# Thermal runaway of an activated conductor: comments in the margin

**Conventions.** The conductor has one uniform temperature $T$ and obeys $I=(V/R_0)\,e^{-E_a/kT}$ with $E_a>0$. Its chord resistance is $R(T)=V/I=R_0e^{E_a/kT}$, so $R_0$ is the limit of $R$ at high temperature, not the resistance at ambient. The ambient temperature is $T_0$, and the thermal resistance $R_{th}$ is constant. In the steady state $T=T_0+R_{th}IV$. Until comment 5, $E_a$ is constant.

## Comment 1. Let temperature draw the curve

**Problem.** The current appears on both sides once $T$ is inserted into the conduction law. Find the sign of $dV/dI$ without solving for $I(V)$.

**Solution.** The steady state fixes the power, $IV=(T-T_0)/R_{th}$. Multiplying by $V/I=R$ and dividing by it gives

$$V^2=\frac{(T-T_0)R(T)}{R_{th}},\qquad I^2=\frac{T-T_0}{R_{th}R(T)} .$$

Each $T>T_0$ therefore labels one point of the curve. Since $dR/dT=-RE_a/kT^2$,

$$\frac{d(V^2)}{dT}=\frac{R(T)}{R_{th}}\left[1-\frac{E_a(T-T_0)}{kT^2}\right].$$

In $I^2$ the numerator grows with $T$ and $R(T)$ falls, so $I$ rises with $T$. Hence $dV/dI$ has the sign of the bracket, and it vanishes at

$$T-T_0=\frac{kT^2}{E_a}.$$

The temperature on the right is that of the hot conductor, not $T_0$.

## Comment 2. Two roots, and where the 4 comes from

**Problem.** Find the condition for negative differential resistance, and decide which root is the threshold.

**Solution.** The bracket is negative where $(T-T_0)/T^2>k/E_a$. The left side rises from zero at $T_0$ to its maximum $1/(4T_0)$ at $T=2T_0$, then falls. A negative slope therefore exists if and only if

$$E_a>4kT_0 .$$

At equality the bracket is $(T-2T_0)^2/T^2$: the slope touches zero without changing sign.

Above equality, the quadratic $kT^2/E_a-T+T_0=0$ has the roots

$$T_\pm=\frac{E_a}{2k}\left(1\pm\sqrt{1-\frac{4kT_0}{E_a}}\right),\qquad T_0<T_-<2T_0<T_+ .$$

The voltage rises up to $T_-$, falls between the roots and rises again beyond $T_+$. The threshold reached from the cold side is the voltage maximum, $T_{th}=T_-$. The root $T_+$ marks the voltage minimum.

## Comment 3. Why a turning point means runaway

**Problem.** The condition $dV/dI=0$ describes a steady curve, whereas runaway is a process in time. Connect them.

**Solution.** Let $C>0$ be the heat capacity. At fixed voltage,

$$C\frac{dT}{dt}=\frac{V^2}{R(T)}-\frac{T-T_0}{R_{th}} .$$

Differentiate the right side with respect to $T$ at fixed $V$, then insert the steady value of $V^2$. The result is

$$\frac{1}{R_{th}}\left[\frac{E_a(T-T_0)}{kT^2}-1\right].$$

A small temperature disturbance decays when this is negative and grows when it is positive. Stability at fixed voltage is thus lost exactly where $dV/dI$ changes sign.

Just above $V_{th}=V(T_{th})$, the applied voltage exceeds the steady voltage at every temperature from $T_0$ to $T_+$. Heating exceeds loss throughout that interval, so a conductor starting at $T_0$ warms past $T_+$ if the activated law holds that far.

At fixed current the heating is $I^2R(T)$, and the same derivative becomes

$$-\frac{1}{R_{th}}\left[\frac{E_a(T-T_0)}{kT^2}+1\right]<0 .$$

In this model a current source therefore holds the conductor stably on the falling branch.

## Comment 4. The factor $e$ in the threshold voltage

**Problem.** For $kT_0\ll E_a$ the heating at threshold is small compared with $T_0$. Show why $R(T_{th})$ still cannot be replaced by $R(T_0)$.

**Solution.** The ratio of the resistances is

$$\frac{R(T_{th})}{R(T_0)}=\exp\left[-\frac{E_a(T_{th}-T_0)}{kT_{th}T_0}\right]=e^{-T_{th}/T_0},$$

where the last step uses $T_{th}-T_0=kT_{th}^2/E_a$. The small heating is multiplied by the large factor $E_a/kT_0$, and the exponent tends to $-1$, not to zero. Within the model,

$$V_{th}^2=\frac{kT_{th}^2R(T_0)}{E_aR_{th}}\,e^{-T_{th}/T_0}.$$

Setting $T_{th}\to T_0$ gives the leading form

$$V_{th}^2\approx\frac{kT_0^2R(T_0)}{e\,E_aR_{th}} .$$

With $x=T_{th}/T_0$, the full expression divided by the leading one is $x^2e^{1-x}$. This ratio rises from 1 at $x=1$ to $4/e$ at $x=2$, so the leading form underestimates $V_{th}$ by a factor of at most $2/\sqrt e$. For small $kT_0/E_a$ the ratio is $1+kT_0/E_a$ to first order.

## Comment 5. When the field lowers the barrier

**Problem.** Let the activation energy fall with voltage, as in the Poole–Frenkel form $E_a(V)=E_0-\beta\sqrt{V/L}$, with electrode spacing $L$, uniform field $F=V/L$ and $\beta>0$. Consider voltages at which $E_a(V)>0$. Does the derivative of $E_a$ change the threshold condition?

**Solution.** Take the logarithm of $V^2=(T-T_0)R_0e^{E_a(V)/kT}/R_{th}$ and differentiate along the curve:

$$\left[\frac2V-\frac{1}{kT}\frac{dE_a}{dV}\right]\frac{dV}{dT}=\frac{1}{T-T_0}-\frac{E_a(V)}{kT^2}.$$

The left bracket is positive because $dE_a/dV<0$. It changes the size of the slope but not its zeros, so

$$T_{th}-T_0=\frac{kT_{th}^2}{E_a(V_{th})} .$$

The current still rises with $T$. Where $V$ does not fall, the conduction law raises $I$; where $V$ falls, $I=(T-T_0)/(R_{th}V)$ rises.

Two consequences follow.

- A falling branch requires $E_a(V)>4kT_0$ at its own voltage. The formula for $T_{th}$ is now implicit, to be solved together with the equation for $V^2$.
- Since $E_a(V)\le E_0$, any turning point satisfies $T-T_0\ge kT^2/E_0$. It cannot lie below the threshold temperature calculated with $E_0$.

## Comment 6. VO₂: runaway or transition first?

**Problem.** A model VO₂ film follows the activated law below its transition, which is taken to begin when $T$ reaches $T_c=$ 340 K. Assume $E_a=$ 0.2 eV, a resistance of 20000 Ω at 300 K and $R_{th}=$ 100000 K/W. The voltage is raised slowly. Which comes first, the criterion $T=T_c$ or the runaway threshold, at ambient temperatures of 300 K and 270 K?

**Solution.** At 300 K, $4kT_0=$ 0.103 eV is below $E_a$, so the activated law has a threshold. Comments 1 and 2 give:

| State at 300 K ambient | $T$ (K) | $V$ (V) | Power (mW) |
|---|---|---|---|
| Transition criterion | 340 | 1.79 | 0.400 |
| Runaway threshold, if the law continued | 354 | 1.82 | 0.540 |

The criterion is met first, while $dV/dI$ is still positive. Negative resistance that sets in at this point would have to come from the transition, not from the activated law. The two voltages differ by 1.5 %, the two powers by 26 %: near its maximum, voltage is a poor indicator of temperature. The leading form of comment 4 gives 1.69 V for the threshold.

At 270 K ambient, with the same $R(T)$ and $R_{th}$, the threshold lies at 312 K and 2.50 V. Now runaway comes first. Because $T_c<2T_0<T_+$, the film just above this voltage keeps warming until it reaches $T_c$. The transition is then a consequence of the runaway.

The voltage maximum lies below $T_c$ at 270 K ambient and above it at 300 K. The curves show the steady voltage against film temperature for $E_a=$ 0.2 eV and $R_{th}=$ 100000 K/W, with the same $R(T)$ at both ambients. Beyond the line at $T_c$ they only continue the activated law.

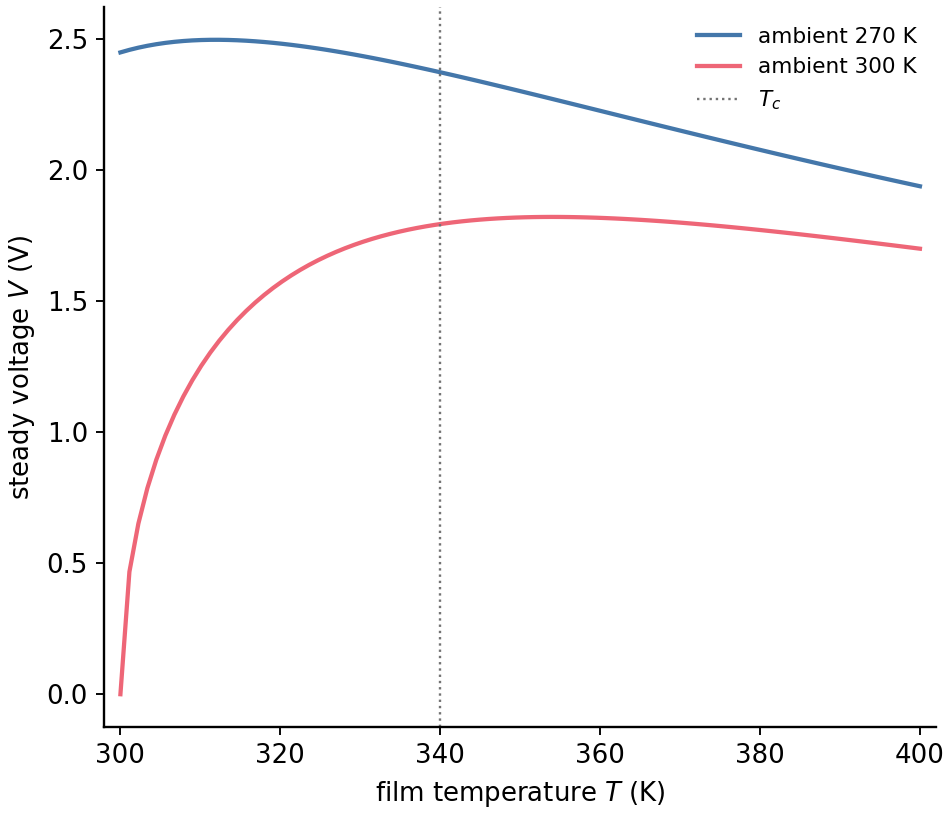

The border between the two cases follows from setting $T_{th}=T_c$:

$$T_0^*=T_c-\frac{kT_c^2}{E_a}.$$

For the assumed $E_a$ this is 290 K. On the lower root $T_{th}$ rises with $T_0$, so runaway comes first below $T_0^*$ and the criterion comes first between $T_0^*$ and $T_c$. At a fixed ambient of 300 K, the same equation puts the border at $E_a=$ 0.249 eV, with runaway first for larger activation energies.

Field lowering from $E_0=E_a$ leaves the order at 300 K unchanged: by comment 5 it cannot bring a turning point below 354 K, which is already above $T_c$.